\section*{Question}

A substitutional atom of mass $M+\Delta M$ sits on a cubic site of a metal with atomic mass $M$, for instance W in Al. The force constants are unchanged. With $\varepsilon=\Delta M/M$ and a small atomic fraction $c$ of such defects, the T-matrix gives the phonon scattering rate
\begin{equation}
\frac1\tau=\frac{c\,\frac{\pi}{2}\,\varepsilon^2\omega^2 g(\omega)}{\left[1+\varepsilon\omega^2\,\mathrm{Re}\,G_0(\omega)\right]^2+\left[\frac{\pi}{2}\varepsilon\omega g(\omega)\right]^2}.
\label{rate}
\end{equation}
What is a small model, solvable by hand, that shows the resonance of a heavy atom, the ceiling on the rate and the local mode of a light atom?

\section*{Answer}

Take a half-infinite chain with the defect at its end. Its site spectrum starts as $\omega^2$, like that of a Debye solid, and everything can be solved in closed form.

\subsection*{What the general formula says}

Assume harmonic forces, one atom per primitive cell, and independent defects treated to first order in $c$. Time dependence is $e^{-i\omega t}$. Let $D$ be the host's force-constant matrix divided by $M$. The extra mass acts as $V=-\varepsilon\omega^2$ on the defect site, and
\begin{equation}
G_0=\langle 0|(\omega^2+i0-D)^{-1}|0\rangle,\qquad \mathrm{Im}\,G_0=-\frac{\pi g}{2\omega},\qquad T=\frac{V}{1-G_0V}.
\end{equation}
Here $g$ is the spectrum per Cartesian direction, with $\int g\,d\omega=1$. The defects shift a mode to $\omega^2=\omega_q^2+cT$, so its energy decays at the rate $1/\tau=-c\,\mathrm{Im}\,T/\omega$, which is (\ref{rate}). Now set
\begin{equation}
a=1+\varepsilon\omega^2\,\mathrm{Re}\,G_0,\qquad b=\frac{\pi}{2}\varepsilon\omega g,\qquad \tan\delta=\frac ba .
\end{equation}
Then (\ref{rate}) becomes
\begin{equation}
\frac1\tau=\frac{2c}{\pi g}\,\sin^2\delta .
\label{unit}
\end{equation}
The rate cannot exceed $2c/(\pi g)$, and reaches this ceiling where $a=0$. That is the unitarity limit; $\varepsilon$ has dropped out of its height.

\subsection*{The chain}

Sites $n=1,2,\dots$ have mass $M$ and are joined by springs $K$. Site 1 is also tied to a fixed wall by a spring $K$. Write $\omega_0^2=K/M$ and $y=\omega^2/\omega_0^2$. Host waves obey
\begin{equation}
y=2-2\cos\theta,\qquad 0<\theta<\pi .
\end{equation}
For a unit source at site 1, the outgoing solution is $G_n=G_1e^{i(n-1)\theta}$. The equation at site 1, $(y-2)G_1+G_2=1/\omega_0^2$, then gives
\begin{equation}
G_0=G_1=-\frac{e^{i\theta}}{\omega_0^2},\qquad g=\frac{2\omega\sin\theta}{\pi\omega_0^2}.
\end{equation}
Hence $a=1-\varepsilon y\cos\theta$ and $b=\varepsilon y\sin\theta$.

Now solve the chain without any Green function. Put mass $M(1+\varepsilon)$ at site 1 and try $u_n=\sin(n\theta+\delta)$. Continue this wave to a fictitious site 0 and subtract the host equation from the defect equation at site 1:
\begin{equation}
\varepsilon y\,u_1=u_0\quad\Rightarrow\quad \sin\delta=\varepsilon y\sin(\theta+\delta)\quad\Rightarrow\quad \tan\delta=\frac{\varepsilon y\sin\theta}{1-\varepsilon y\cos\theta}=\frac ba .
\end{equation}
The $\delta$ in (\ref{unit}) is therefore the phase shift of the standing wave $\sin(n\theta+\delta)$. The chain holds a single defect and has no concentration; to get a rate from it, use its $g$ in (\ref{unit}) as the model spectrum of a cubic host.

\subsection*{Heavy atom: the resonance}

Since $\cos\theta=1-y/2$, the condition $a=0$ is quadratic in $y$:
\begin{equation}
y_\pm=1\pm\sqrt{1-\frac{2}{\varepsilon}},\qquad \varepsilon\ge2 .
\end{equation}
For $\varepsilon>2$ the phase rises through $\pi/2$ at $y_-$, because $b>0$ and $da/dy=\varepsilon(y-1)<0$ there. This is the resonance. At $y_+$ the phase falls back through $\pi/2$. For large $\varepsilon$, $y_-\to1/\varepsilon$, so $\omega\to\omega_0/\sqrt\varepsilon$.

Replacing the denominator of (\ref{rate}) by 1 gives the Born rate. At $y_-$ one has $b=\tan\theta$, so the full rate is $1/\tan^2\theta$ times the Born rate, a factor that tends to $\varepsilon$ for large $\varepsilon$.

\subsection*{Comparison with the Debye solid}

With a single sound velocity $v$ and atomic volume $\Omega$, $g=3\omega^2/\omega_D^3$ up to $\omega_D=v(6\pi^2/\Omega)^{1/3}$. With $x=\omega/\omega_D<1$,
\begin{equation}
\mathrm{Re}\,G_0=-\frac{3}{\omega_D^2}\left(1-x\,\mathrm{artanh}\,x\right),
\end{equation}
so the resonance condition is
\begin{equation}
3\varepsilon x^2(1-x\,\mathrm{artanh}\,x)=1 .
\end{equation}
Its lower root tends to $\omega_D/\sqrt{3\varepsilon}$ for large $\varepsilon$. The chain gives the same limit if both models have the same $G_0(0)$, which means $\omega_0=\omega_D/\sqrt3$.

Dividing (\ref{unit}) by the defect density $c/\Omega$ and by $v$ gives the cross-section, with $q=\omega/v$:
\begin{equation}
\sigma=\frac{2\Omega}{\pi g v}\sin^2\delta=\frac{4\pi}{q^2}\sin^2\delta .
\end{equation}
At resonance $\sigma=4\pi/q^2$.

\subsection*{Numbers for W in Al}

The masses 183.84 amu and 26.982 amu give $\varepsilon=5.81$. For the cutoff of the Debye model I use the compiled Debye temperature of Al, 428 K (listed by Wikipedia), so $\omega_D/2\pi=8.92$ THz. The defect fraction is assumed to be $c=0.1\%$. The limiting form $\omega_D/\sqrt{3\varepsilon}$ puts the resonance at 2.14 THz. The full conditions give:

\begin{center}
\begin{tabular}{lcc}
Model & $\omega/2\pi$ at resonance (THz) & $1/\tau$ there (ns$^{-1}$)\\
\hline
Chain & 2.24 & 174\\
Debye & 2.21 & 194
\end{tabular}
\end{center}

In the chain the resonant rate is 4.52 times the Born rate. In the Debye model the cross-section at resonance is $13.5\,\Omega^{2/3}$.

The full rate touches the unitarity ceiling twice, at the marked resonance $y_-$ and again at $y_+$, which lies at 6.93 THz. The curves are for the chain with the mass ratio of W in Al, $\varepsilon=5.81$, and $c=0.1\%$. The Born rate crosses the ceiling above the resonance and stays beyond it over the rest of the plotted range.

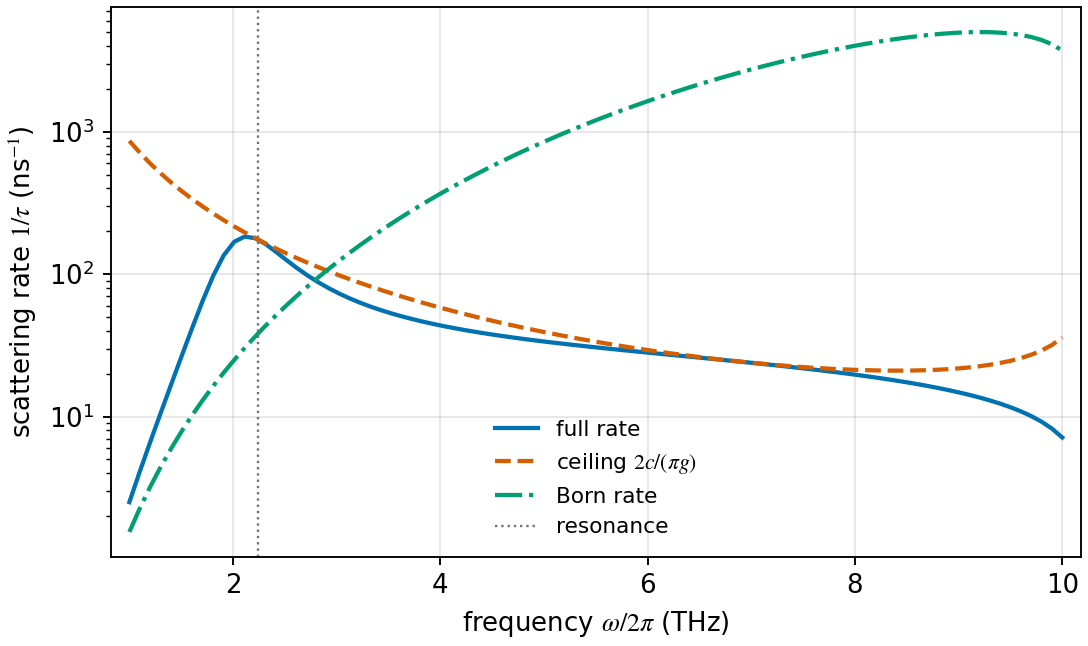

The mass ratio of W in Cu (host mass 63.546 amu) gives $\varepsilon=1.89$. This is below the chain's threshold of 2, so $a$ has no zero there. The Debye condition needs $\varepsilon\ge1.58$, which this $\varepsilon$ satisfies. The threshold thus depends on the spectrum, while the ceiling in (\ref{unit}) keeps its form.

\subsection*{Light atom: the local mode}

For $-1<\varepsilon<0$, look above the band, $y>4$, with $u_n\propto(-s)^{n}$ and $0<s<1$. The host equation gives $y=(1+s)^2/s$, and $\varepsilon y\,u_1=u_0$ gives $|\varepsilon|(1+s)^2=1$. Therefore
\begin{equation}
s=\frac{1}{\sqrt{|\varepsilon|}}-1,\qquad \frac{\omega_{\rm loc}^2}{\omega_0^2}=\frac{1}{\sqrt{|\varepsilon|}-|\varepsilon|},\qquad |\varepsilon|>\frac14 .
\end{equation}
The end atom must be lighter than the host atom by more than a quarter. With the mass ratio of Al in Cu, $\varepsilon=-0.575$: the mode lies at 1.17 times the chain's top frequency $2\omega_0$, and its amplitude shrinks by the factor $s=0.318$ per site.

In the Debye model the corresponding condition, for $x>1$, is
\begin{equation}
3|\varepsilon|x^2(x\,\mathrm{arcoth}\,x-1)=1 .
\end{equation}
The left side diverges as $x\to1$ and tends to $|\varepsilon|<1$ as $x\to\infty$, so every $-1<\varepsilon<0$ has a local mode. The difference comes from the top of the band: the Debye $g$ ends in a step, which makes $G_0$ diverge there, whereas the chain's $g$ goes to zero and $G_0$ stays finite.